Kerker mixing with a mismatched wavevector: a wrong smallest wavevector and its repair

A self-consistent field (SCF) calculation takes an input electron density, builds the potential from it, computes an output density and mixes the two into a new input. In a metallic cell of length L, the speed of this loop depends on the smallest wavevector q_min that the cell admits. Section 2 derives the convergence rate with q_min = π/L, and with the variant q_min = 1/L. Both choices are wrong, and so are the answers they give. Sections 3 and 4 expose the fault and locate it, section 5 gives the mended derivation, and section 6 measures the error.

1. Model and conventions

The metal is a uniform electron gas on a fixed neutralising background, with periodic boundary conditions. The cell is a rectangular box of length L along x, and its other two sides are no longer than L. Until section 5 the density errors depend on x alone. The premises are these:

(a) The error δn, the input density minus the self-consistent density, is small enough for the loop to be linear in it.
(b) The number of electrons is fixed, so δn averages to zero over the cell.
(c) The potential responds through its Hartree (electrostatic) part. Exchange and correlation are left out of the model.
(d) The electrons screen in the Thomas-Fermi way: the change of the output density at a point is proportional to the change of the potential at that point.
(e) Wavevectors have no upper cutoff, except where a grid is stated.

A wave is written exp(iqx), so q is in radians per unit length. Let δV be the change of an electron's potential energy, e the elementary charge, ε₀ the vacuum permittivity and g the density of states per unit volume at the Fermi level. In SI units, premises (c) and (d) read

−δV″ = (e²/ε₀) δn,   δn_out = −g δV.   (1)

The shift of the Fermi level that keeps the electron number fixed cancels the cell average of δV, so δV is taken with zero average. The Thomas-Fermi wavevector k_TF, written k from here on, is defined by k² = e²g/ε₀.

For a wave with q ≠ 0, equation (1) gives δn_out = −(k²/q²) δn. The output error opposes the input error, and the longer the wave, the larger it is. The residual R, output density minus input density, is therefore

R = −ε(q) δn,   ε(q) = 1 + k²/q².   (2)

The mixing step adds αPR to the input density. Here α > 0 is the mixing parameter and P is the preconditioner, a filter applied to the residual. Plain mixing has P = 1. Kerker mixing has P = q²/(q² + q₀²), which damps the residual at wavevectors below a chosen value q₀. One step changes each wave of the error according to

δn → (1 − αμ) δn,   μ(q) = P(q) ε(q).   (3)

The numbers μ are the eigenvalues of the preconditioned problem. For the two schemes they are

plain: μ = 1 + k²/q²,   Kerker: μ = (q² + k²)/(q² + q₀²).   (4)

Suppose that the eigenvalues run from μ_lo > 0 to μ_hi, each end being reached or approached. Define the rate r as the least upper bound of |1 − αμ| over all waves. The waves are orthogonal, so each step multiplies the root-mean-square error by r at most, and a smaller r means faster convergence. Since 1 − αμ is linear in μ, the two ends decide: r is the larger of |1 − αμ_lo| and |1 − αμ_hi|. The loop converges for α below the stability limit 2/μ_hi.

The best α makes the factors at the two ends equal and opposite. A larger α worsens the factor at μ_hi, and a smaller one worsens the factor at μ_lo. Setting 1 − αμ_lo = −(1 − αμ_hi) gives

α = 2/(μ_lo + μ_hi),   r = (κ − 1)/(κ + 1),   κ = μ_hi/μ_lo.   (5)

The ratio κ is the condition number. For 0 < r < 1, the number of steps that guarantees a fall of the error by s decades is

N = s ln 10/(−ln r), rounded up to a whole number.   (6)

The worked example is an aluminium supercell with L = 40 Å, mixed with q₀ = 1.5 Å⁻¹, and the target is s = 6 decades. The aluminium is represented by the uniform gas with an assumed k = 2.0 Å⁻¹. All numbers below belong to this model and are not properties of the real metal. Because q₀ differs from k, the Kerker wavevector is mismatched.

2. The wrong attempt

The lines labelled W are wrong and should not be used.

The attempt pictures the cell as a box and argues that the longest wave it can hold has half a wavelength between the ends:

q_min = π/L = 0.0785 Å⁻¹.   (W1)

For plain mixing, the eigenvalue in (4) approaches 1 at short waves and is largest at q_min. The attempt therefore finds

κ_W = 1 + (kL/π)² = 649.5.   (W2)

Equation (5) turns this into a mixing parameter and a rate:

α_W = 2/(κ_W + 1) = 0.00307,   r_W = (κ_W − 1)/(κ_W + 1) = 0.99693.   (W3)

By (6) the target then takes 4487 steps, and the attempt claims that no other α does better. It also predicts that

plain mixing diverges for α > 2/κ_W = 0.00308.   (W4)

For Kerker mixing with k > q₀, the eigenvalue in (4) again approaches 1 at short waves and is largest at q_min. The attempt obtains

μ_hi = (π² + k²L²)/(π² + q₀²L²) = 1.7757,   (W5)

and from (5) a best rate of 0.2794.

A variant of the attempt takes the smallest wavevector to be the reciprocal of the length, q_min = 1/L. The same steps then give, for plain mixing, a condition number of 1 + (kL)² = 6401, a stability limit of 3.12 × 10⁻⁴ and 44217 steps. These answers are wrong as well.

3. The symptom

A check that misses the fault

Running plain mixing with α_W and comparing the rate with r_W does not test (W1). Suppose that the true largest eigenvalue is anything below κ_W. The rate is then set by the short waves, for which μ approaches 1, and equals

1 − α_W = (κ_W − 1)/(κ_W + 1) = r_W.

The loop is as slow as predicted, because the needlessly small α_W makes it so. A useful check has to probe the largest eigenvalue itself. The next two checks do that, and neither assumes a value of q_min.

The loop converges where it should diverge

Place M = 50 equally spaced points on the cell, with spacing h = L/M. Replace −d²/dx² by the matrix D that acts on a list of values u_j as

(Du)_j = (2u_j − u_(j−1) − u_(j+1))/h²,

where the last point and the first are neighbours, as periodicity requires. D has one zero eigenvalue. It belongs to the constant, which premise (b) excludes. Each of the other eigenvalues λ takes the place of q² in (2), so that ε = 1 + k²/λ.

Diagonalising D for the example gives values of ε from 1.64 to 163.3. The largest lies far below the 649.5 of (W2). The stability limit on the grid is 0.0122, which is 3.98 times the limit in (W4).

Now take a trial value α = 0.008, which lies between the two limits. The attempt predicts that the longest wave is multiplied by −4.20 at each step, so that it changes sign and grows. On the grid, the wave with the largest ε is multiplied by −0.307, so that it changes sign and dies away. The rate over all waves of the grid is 0.987, below 1. The loop converges at a setting where the attempt says it must diverge, and this is the symptom.

One eigenvalue exceeds the sum of all

The contradiction can also be shown without a grid. By (1), δn_out = −k²u, where u is the periodic solution of −u″ = δn with zero average. This solution is

u(x) = ∫₀ᴸ G(x − x′) δn(x′) dx′,

G(x) = L/12 − x/2 + x²/(2L) for 0 ≤ x ≤ L,   (7)

with G repeated periodically. To verify (7), note that G has the same value at both ends and averages to zero. Its slope jumps from +1/2 to −1/2 across the cell boundary, and G″ = 1/L inside the cell. Hence −G″ is a unit point source minus the constant 1/L, and the constant drops out of the integral by premise (b).

The kernel G is continuous and symmetric. It has no negative eigenvalue, because integration by parts gives ∫ δn u dx = ∫ (u′)² dx ≥ 0 over one cell. Under these conditions Mercer's theorem applies: the sum of the eigenvalues equals the integral of the kernel's diagonal, which here is L G(0) = L²/12. The constant has eigenvalue zero, and for every other mode ε − 1 is k² times its eigenvalue. Summed over all modes that depend on x alone,

Σ (ε − 1) = k²L²/12.   (8)

No term in this sum is negative, so no term can exceed the total. Yet (W2) claims a single term of size k²L²/π², and π² is less than 12. In the example the total is 533.3, while the claimed term is 648.5. The variant with q_min = 1/L claims a term k²L², which is 12 times the total. Both versions of the attempt are thus impossible for every k > 0 and every L.

4. The faulty line

The fault is in (W1). Lines (W2) to (W5) follow correctly from it and inherit its error.

In a periodic cell the density error must repeat when x increases by L. For a wave exp(iqx) this requires

exp(iqL) = 1.   (9)

With q = π/L the left side is −1, so the wave returns with its sign reversed. Neither of its real forms is a mode of the cell. The function cos(πx/L) runs from +1 to −1 and would jump at the boundary. The function sin(πx/L) has equal values at the two ends but opposite slopes, and its average of 2/π violates premise (b). That sine is the lowest mode of a segment whose ends are held at zero, which is a different boundary condition from the one in section 1.

The variant q = 1/L mixes two conventions. The longest wavelength in the cell is L, and 1/L counts its cycles per unit length. The q of equations (1) to (4) counts radians per unit length. With q = 1/L the phase advances by one radian across the cell, whereas (9) demands a whole multiple of 2π.

5. The mended derivation

The allowed waves

Condition (9) gives q = 2πm/L with m a whole number, positive or negative, and premise (b) removes m = 0. The smallest magnitude is

q_min = 2π/L = 0.157 Å⁻¹.   (10)

These waves satisfy the sum rule. Each positive m occurs together with −m, and the sum of 1/m² over positive m is π²/6. Therefore

Σ (ε − 1) = 2 (kL/2π)² × π²/6 = k²L²/12,

in agreement with (8).

Errors that also vary across the cell leave the ends of the spectrum unchanged. In three dimensions the Laplacian replaces the second derivative in (1), and q in (2) to (4) becomes the length of the wavevector. Each component is a whole multiple of 2π divided by the corresponding side. No side is longer than L, so no nonzero wavevector is shorter than 2π/L.

Plain mixing

The eigenvalues run from μ_lo = 1 to μ_hi = ε(2π/L), so

κ = 1 + (kL/2π)².   (11)

In the example κ = 163.1, which agrees to within one percent with the 163.3 found on the grid. Equation (5) gives α = 0.0122 and r = 0.98781, and the target takes 1127 steps. The stability limit is 0.0123. It lies above the trial value 0.008, which explains the convergence found in section 3.

For large κ, the quantity −ln r = ln[(κ + 1)/(κ − 1)] approaches 2/κ. By (6), N then approaches (κ/2) s ln 10. The step count of plain mixing thus grows as L² in long cells.

Kerker mixing with one setting for every length

Write the Kerker eigenvalue of (4) as

μ = w + (1 − w) k²/q₀²,   w = q²/(q² + q₀²).   (12)

The weight w lies between 0 and 1, so μ is a weighted average of 1 and k²/q₀². Every eigenvalue lies between these two numbers, whatever wavevectors the cell admits. The length L decides which points of the interval are occupied, but it cannot move an eigenvalue outside it.

Short waves approach the end at 1, and the longest wave approaches the end at k²/q₀² as L grows. The best single α for cells of all lengths is therefore found by putting these two ends into (5):

α_∞ = 2/(1 + k²/q₀²),   r_∞ = |k² − q₀²|/(k² + q₀²).   (13)

The result can be confirmed wave by wave. Inserting α_∞ in (3) and factorising gives

1 − α_∞ μ = [(k² − q₀²)/(k² + q₀²)] × [(q² − q₀²)/(q² + q₀²)].   (14)

The first bracket has magnitude r_∞. The second has magnitude below 1 for every q > 0 and approaches 1 at short waves. With α_∞ the rate is therefore r_∞ for any L, and it is below 1 for any positive k and q₀. An upper cutoff on q removes waves and adds none, so r_∞ remains an upper bound on the rate when a cutoff is present.

In the example the eigenvalues lie between 1 and 1.7778. Equation (13) gives α_∞ = 0.720 and r_∞ = 0.280, and the target takes 11 steps at any cell length.

The cost of a mismatch depends on the ratio k/q₀ alone, since (13) can be written r_∞ = |tanh ln(k/q₀)|. A matched filter, q₀ = k, has α_∞ = 1 and removes the error of the linear model in one step. A mismatch by a factor of 2 in either direction gives r_∞ = 3/5, with α_∞ = 2/5 if q₀ is too small and α_∞ = 8/5 if q₀ is too large.

Kerker mixing tuned to one length

From (4), μ − 1 = (k² − q₀²)/(q² + q₀²), whose magnitude falls steadily as q grows. For a given cell the ends of the spectrum are therefore 1 and μ(q_min). Equation (5) gives

α_L = 2(q_min² + q₀²)/(k² + q₀² + 2q_min²),

r_L = |k² − q₀²|/(k² + q₀² + 2q_min²).   (15)

For a mismatched filter r_L is smaller than r_∞, and it rises towards r_∞ as L grows. In the example α_L = 0.7222 and r_L = 0.2778. Equations (11), (13) and (15) give the following results at three lengths, with k and q₀ unchanged.

L (Å) | plain κ | plain steps | Kerker r_L | Kerker steps with α_∞
10 | 11.1 | 77 | 0.2486 | 11
40 | 163.1 | 1127 | 0.2778 | 11
160 | 2595 | 17925 | 0.2799 | 11

6. The size of the error

Write the three choices as q_min = C/L, with C = 2π for the correct one and C = π or C = 1 for the slips. Using C/L amounts to solving the right problem for a cell of length 2πL/C. For the 40 Å supercell, the first slip describes a cell of 80 Å and the second a cell of 251 Å. The table sets the results side by side.

Quantity | 2π/L (correct) | π/L (wrong) | 1/L (wrong)
q_min (Å⁻¹) | 0.157 | 0.0785 | 0.0250
Plain: κ | 163.1 | 649.5 | 6401
Plain: stability limit | 0.0123 | 0.00308 | 3.12 × 10⁻⁴
Plain: best α | 0.0122 | 0.00307 | 3.12 × 10⁻⁴
Plain: rate | 0.98781 | 0.99693 | 0.99969
Plain: steps | 1127 | 4487 | 44217
Kerker: μ_hi | 1.7693 | 1.7757 | 1.7776
Kerker: tuned α | 0.7222 | 0.7206 | 0.7201
Kerker: tuned rate | 0.2778 | 0.2794 | 0.2799
Kerker: steps | 11 | 11 | 11

For plain mixing, κ − 1 = (kL/C)² is too large by the factor (2π/C)². This is 4 for π/L and 4π² for 1/L, at every cell length. In the example the step count is too large by factors of 3.98 and 39.2. As section 3 showed, a loop run with the wrong α has the slow rate predicted for it, so the slip raises the worst-case cost of the run as well as the estimate of that cost.

On logarithmic axes the step counts of plain mixing climb as three nearly parallel lines, growing as L² in long cells with the two slips above the correct result, while Kerker mixing with α_∞ stays at 11 steps. The curves show N from (6) against the cell length for a target of s = 6 decades, with k = 2.0 Å⁻¹ and q₀ = 1.5 Å⁻¹ held fixed. Each curve for plain mixing uses the α that (5) gives for its own q_min.

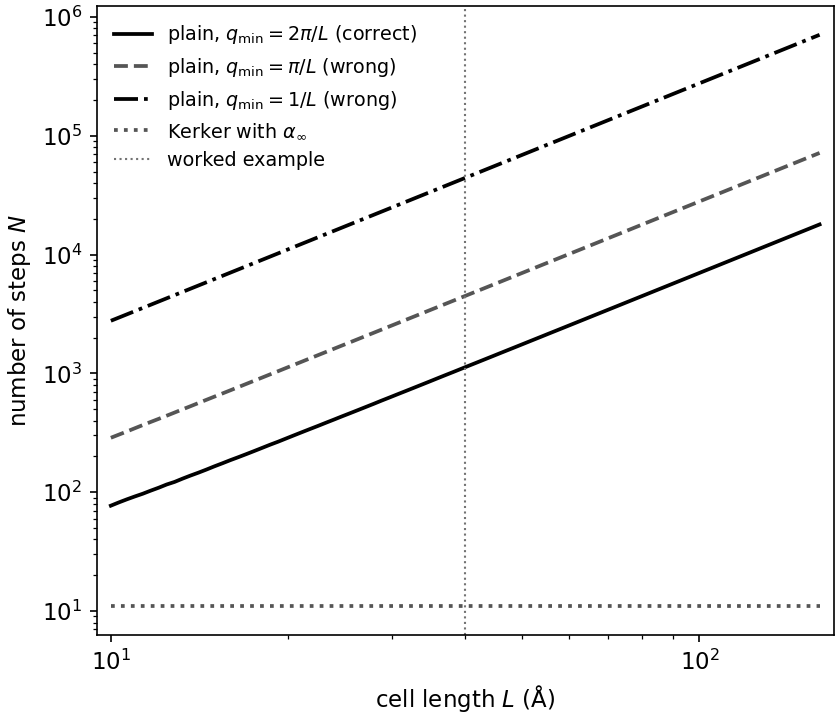

For Kerker mixing, let r_C be the rate that (15) gives with q_min = C/L. Its relative error is

r_C/r_L − 1 = 2(4π² − C²)/[(k² + q₀²)L² + 2C²].   (16)

In the example this is 0.59 percent for π/L and 0.77 percent for 1/L, and the step count stays at 11. The error falls as 1/L² in long cells, because the filter cancels the 1/q² growth of ε that made q_min decisive. The size-independent pair α_∞ and r_∞ in (13) contains no q_min and is untouched by either slip.

The slip thus distorts the comparison between the two schemes. The wrong attempt credits Kerker mixing with cutting the step count by a factor of 408, or 4020 in the 1/L variant. With q_min = 2π/L, the factor for the model supercell is 102: from 1127 steps to 11.